# Angle-averaged transmission of a delta-barrier grain boundary

## Premises and conventions

I want the conductance of one flat grain boundary that crosses a metal line at right angles to the current. My premises are these.

1. The electrons are independent, with energy $E=\hbar^2k^2/2m$ in both grains. The Fermi surface is a sphere of radius $k_F$, and each state has a spin degeneracy of 2.
2. The boundary is the plane $x=0$, with potential $S\,\delta(x)$. The strength $S$ is real and has the dimension energy times length. The potential does not depend on $y$ or $z$.
3. The boundary area $A$ is large enough for sums over transverse wave vectors to become integrals.
4. Each side connects to a reservoir, and the boundary is the only scatterer between them.
5. The temperature is zero, and I keep the current to first order in the voltage $V$.

Premise 1 disposes of the misorientation between the grains. Rotating a grain rotates its Fermi surface, and a sphere is unchanged by rotation. Both sides therefore have the same dispersion, and the misorientation enters through $S$ alone.

I write $\theta$ for the angle between the incoming wave vector and the boundary normal, $c=\cos\theta$ with $0<c\le1$, and

$$
g=\frac{mS}{\hbar^2k_F}.
$$

This $g$ is dimensionless, because $\hbar^2k_F/m$ is an energy times a length. I take $S\neq0$ and reach $S=0$ as a limit.

## Step 1: one incoming wave

The potential is uniform in $y$ and $z$, so the transverse wave vector $\mathbf q$ is conserved. I write the state as $e^{i\mathbf q\cdot\boldsymbol\rho}\psi(x)$, with $\boldsymbol\rho=(y,z)$. The transverse kinetic energy then drops out of the Schrödinger equation:

$$
-\frac{\hbar^2}{2m}\psi''+S\,\delta(x)\,\psi=\frac{\hbar^2k_x^2}{2m}\psi,\qquad k_x=k\cos\theta .
$$

The function $\psi$ is continuous at $x=0$. Integrating the equation from $-\epsilon$ to $\epsilon$ and letting $\epsilon\to0$ removes the right-hand side, since $\psi$ is bounded. What remains is the jump of the slope:

$$
\psi'(0^+)-\psi'(0^-)=2\beta\,\psi(0),\qquad \beta=\frac{mS}{\hbar^2}.
$$

For a wave coming from the left I set

$$
\psi=e^{ik_xx}+r\,e^{-ik_xx}\quad(x<0),\qquad \psi=t\,e^{ik_xx}\quad(x>0).
$$

Continuity gives $1+r=t$. The slope condition gives

$$
ik_xt-ik_x(1-r)=2\beta t .
$$

Substituting $r=t-1$ turns the left side into $2ik_x(t-1)$. Hence $t\,(ik_x-\beta)=ik_x$, or

$$
t=\frac{1}{1+i\beta/k_x},\qquad r=\frac{-i\beta/k_x}{1+i\beta/k_x}.
$$

The wave number is the same on both sides, so the transmitted fraction of the flux is $|t|^2$:

$$
T=|t|^2=\frac{k_x^2}{k_x^2+\beta^2}.
$$

The reflected fraction is $|r|^2=\beta^2/(k_x^2+\beta^2)$, and the two add to 1, so flux is conserved.

On the Fermi surface $k_x=k_Fc$ and $\beta=gk_F$. Therefore

$$
T(c)=\frac{c^2}{c^2+g^2}.
$$

The sign of $S$ drops out. At fixed $g$, $T$ rises with $c$, and it goes to zero at grazing incidence, $c\to0$. What matters to the barrier is the normal component of the motion, and a grazing electron has little of it.

## Step 2: the current between the reservoirs

Each scattering state is filled by the reservoir from which its incoming wave starts. Let the left reservoir have electrochemical potential $E_F+eV/2$ and the right one $E_F-eV/2$, with occupations $f_L$ and $f_R$.

States coming from the left with $k_x>0$ carry the transmitted particle flux $v_xT$, where $v_x=\hbar k_x/m$. The mirror states coming from the right have $-k_x$ and the same energy. Their transmission is the same, because $T$ depends on $k_x^2$. The magnitude of the net charge current density is thus

$$
J=2e\int_{k_x>0}\frac{d^3k}{(2\pi)^3}\,v_x\,T\,(f_L-f_R).
$$

The difference $f_L-f_R$ is already of first order in $V$. Any change of $T$ with voltage would add a term of second order, so I use $T$ at $V=0$. At zero temperature the difference is 1 inside an energy window of width $eV$ centred on $E_F$, and 0 outside it. To first order this acts as

$$
f_L-f_R\to eV\,\delta(E-E_F)=eV\,\frac{m}{\hbar^2k_F}\,\delta(k-k_F).
$$

In spherical coordinates about the normal, $d^3k=2\pi k^2\,dk\,dc$ after the azimuthal integral. The conductance per area is then

$$
\frac{G}{A}=\frac{J}{V}
=\frac{2e^2}{(2\pi)^3}\,2\pi k_F^2\,\frac{\hbar k_F}{m}\,\frac{m}{\hbar^2k_F}\int_0^1c\,T(c)\,dc
=\frac{e^2k_F^2}{2\pi^2\hbar}\int_0^1c\,T(c)\,dc .
$$

The mass cancels from the prefactor. It survives inside $g$.

## Step 3: Sharvin conductance and flux weight

Without a barrier $T=1$, and the integral equals $1/2$. This defines the Sharvin conductance per area:

$$
\frac{G_S}{A}=\frac{e^2k_F^2}{4\pi^2\hbar}=\frac{2e^2}{h}\,\frac{k_F^2}{4\pi}.
$$

The second form is a count of channels. The allowed $\mathbf q$ fill a disc of area $\pi k_F^2$ with density $A/(2\pi)^2$, which makes $Ak_F^2/4\pi$ channels per spin.

Dividing the two conductances gives

$$
\frac{G}{G_S}=\langle T\rangle,\qquad \langle T\rangle=\int_0^1 2c\,T(c)\,dc .
$$

The weight $2c$ integrates to 1, so this is a true mean. One factor $c$ comes from $v_x$: an electron at angle $\theta$ brings flux to the plane in proportion to $\cos\theta$. The product $G_S\langle T\rangle$ is therefore the two-terminal conductance.

## Step 4: the integral

With $T(c)$ from Step 1,

$$
\langle T\rangle=\int_0^1\frac{2c^3}{c^2+g^2}\,dc .
$$

I substitute $u=c^2$, $du=2c\,dc$, and split the fraction:

$$
\langle T\rangle=\int_0^1\frac{u}{u+g^2}\,du=\int_0^1\left(1-\frac{g^2}{u+g^2}\right)du
=1-g^2\big[\ln(1+g^2)-\ln g^2\big].
$$

Combining the logarithms gives the result:

$$
\boxed{\;\langle T\rangle=1-g^2\ln\!\left(1+\frac1{g^2}\right),\qquad
\frac{G}{A}=\frac{e^2k_F^2}{4\pi^2\hbar}\,\langle T\rangle\;}
$$

The channel picture leads to the same integral. With $s=q^2/k_F^2$ the channels are spread uniformly over $0<s<1$, and $c^2=1-s$. The mean over channels is $\int_0^1(1-s)/(1-s+g^2)\,ds$, which becomes the $u$ integral under $u=1-s$. Flux weighting over angles and equal weighting over channels are one and the same average.

## Step 5: weak and strong barriers

The mean reflection is $\langle R\rangle=1-\langle T\rangle$. I split its logarithm:

$$
\langle R\rangle=g^2\ln\!\left(1+\frac1{g^2}\right)=2g^2\ln\frac1{|g|}+g^2\ln(1+g^2).
$$

Since $\ln(1+g^2)<g^2$, the last term is smaller than $g^4$. For $g\to0$ the first term leads, $\langle R\rangle\to0$, and $G\to G_S$. The logarithm means that the weak-barrier reflection is not a power series in $S$.

Its origin is visible in the integrand. Expanding $R(c)=g^2/(c^2+g^2)$ in $g$ at fixed angle gives $g^2/c^2$. With the weight $2c$ this yields $2g^2/c$, whose integral diverges logarithmically at $c=0$. The full expression cuts the divergence off near $c\sim|g|$.

At normal incidence the reflection is $R(1)=g^2/(1+g^2)$. The ratio of the mean to this value is

$$
\frac{\langle R\rangle}{R(1)}=(1+g^2)\ln\!\left(1+\frac1{g^2}\right)>1,
$$

where the inequality follows from $\ln(1+y)>y/(1+y)$ with $y=1/g^2>0$.

For a strong barrier $y$ is small, and

$$
\langle T\rangle=1-\frac{\ln(1+y)}{y}=\frac y2-\frac{y^2}{3}+\dots\;\to\;\frac1{2g^2}.
$$

The normal-incidence value tends to $1/g^2$ in the same limit, so the angular average halves the transmission.

## Step 6: which electrons are reflected

The reflection from all directions with $\cos\theta<c_1$ is

$$
\int_0^{c_1}\frac{2c\,g^2}{c^2+g^2}\,dc=g^2\ln\!\left(1+\frac{c_1^2}{g^2}\right).
$$

I ask for the $c_{1/2}$ below which half of the reflected flux lies. Setting this expression equal to $\langle R\rangle/2$ gives $1+c_{1/2}^2/g^2=\sqrt{1+1/g^2}$, so

$$
c_{1/2}^2=|g|\sqrt{1+g^2}-g^2 .
$$

The incoming flux with $\cos\theta<c_1$ is $\int_0^{c_1}2c\,dc=c_1^2$. Thus $c_{1/2}^2$ is itself the share of the incoming flux that supplies half of the reflection. It is below one half for every $g$: squaring $|g|\sqrt{1+g^2}<g^2+\tfrac12$ leaves $0<\tfrac14$.

## Step 7: what the weight changes

Averaging over solid angle without the flux factor would give

$$
\langle T\rangle_\Omega=\int_0^1\frac{c^2}{c^2+g^2}\,dc=1-|g|\arctan\frac1{|g|}.
$$

This is smaller than $\langle T\rangle$. To see it, I pair $c$ with $1-c$ in the difference:

$$
\langle T\rangle-\langle T\rangle_\Omega=\int_0^1(2c-1)\,T(c)\,dc=\int_{1/2}^1(2c-1)\,\big[T(c)-T(1-c)\big]\,dc>0,
$$

because $T$ increases with $c$. The unweighted mean gives grazing electrons too much say. It is not the factor that multiplies $G_S$.

The flux-weighted mean runs between the normal-incidence transmission above it and the unweighted mean below it. The figure shows $\langle T\rangle$, $T(1)=1/(1+g^2)$ and $\langle T\rangle_\Omega$ against $g>0$, the only parameter on which they depend.

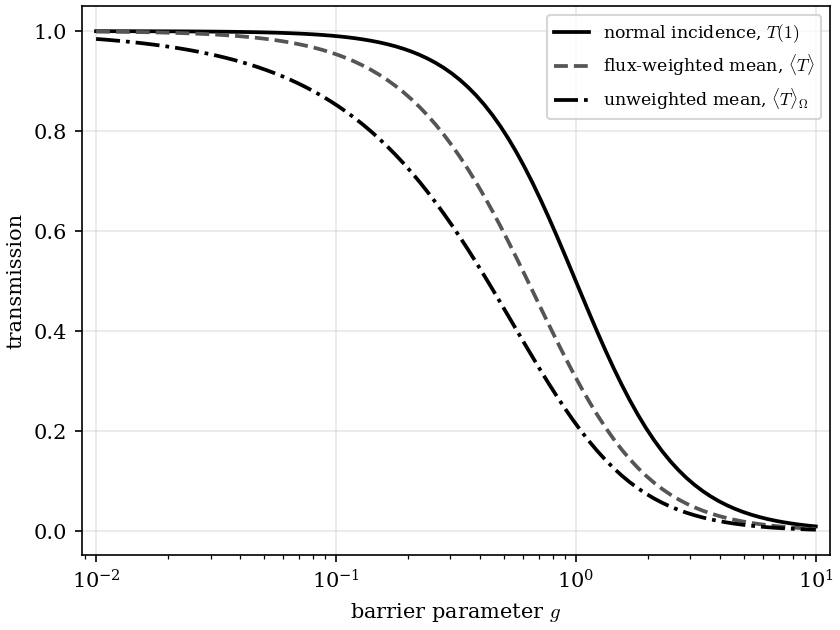

## Step 8: the added resistance

The two-terminal resistance times area is $A/G$. At $S=0$ it equals $A/G_S$, not zero, so it includes the contact resistance of the ideal conductor. The increase caused by the barrier is

$$
\Delta\rho_A=\frac{A}{G}-\frac{A}{G_S}=\frac{A}{G_S}\,\frac{1-\langle T\rangle}{\langle T\rangle}.
$$

I define $\Delta\rho_A$ as this difference between two two-terminal values. It vanishes with $S$.

## Numerical illustration

I take a model metal line with one random grain boundary of strength $S=$ 0.1 eV nm. The Fermi wave number is assumed to be 13.5 nm$^{-1}$, and the mass is assumed to be the free-electron mass. The results below belong to this model.

First the barrier parameter: $\beta=mS/\hbar^2=$ 1.31 nm$^{-1}$, and division by $k_F$ gives $g=$ 0.0972. Then $g^2=$ 0.00945 and $\ln(1+1/g^2)=$ 4.67. Their product is the mean reflection, and the rest follows from the formulas above.

| Quantity | Value |
|---|---|
| Mean reflection $\langle R\rangle$ | 0.0441 |
| Mean transmission $\langle T\rangle$ | 0.956 |
| Reflection at normal incidence $R(1)$ | 0.00936 |
| Unweighted mean $\langle T\rangle_\Omega$ | 0.857 |
| Sharvin conductance per area $G_S/A$ | 1.12 × 10¹⁵ S m$^{-2}$ |
| Boundary conductance per area $G/A$ | 1.07 × 10¹⁵ S m$^{-2}$ |
| Two-terminal resistance times area $A/G$ | 9.31 × 10⁻¹⁶ Ω m$^2$ |
| Added resistance times area $\Delta\rho_A$ | 4.11 × 10⁻¹⁷ Ω m$^2$ |

The mean reflection is 4.72 times the normal-incidence value. Half of it comes from electrons arriving at more than 72.7 degrees from the normal, and these carry 8.82 percent of the incoming flux. Using the unweighted mean in place of $\langle T\rangle$ would multiply the mean reflection by 3.25.

For this boundary the two-terminal conductance is therefore 95.6 percent of the Sharvin value.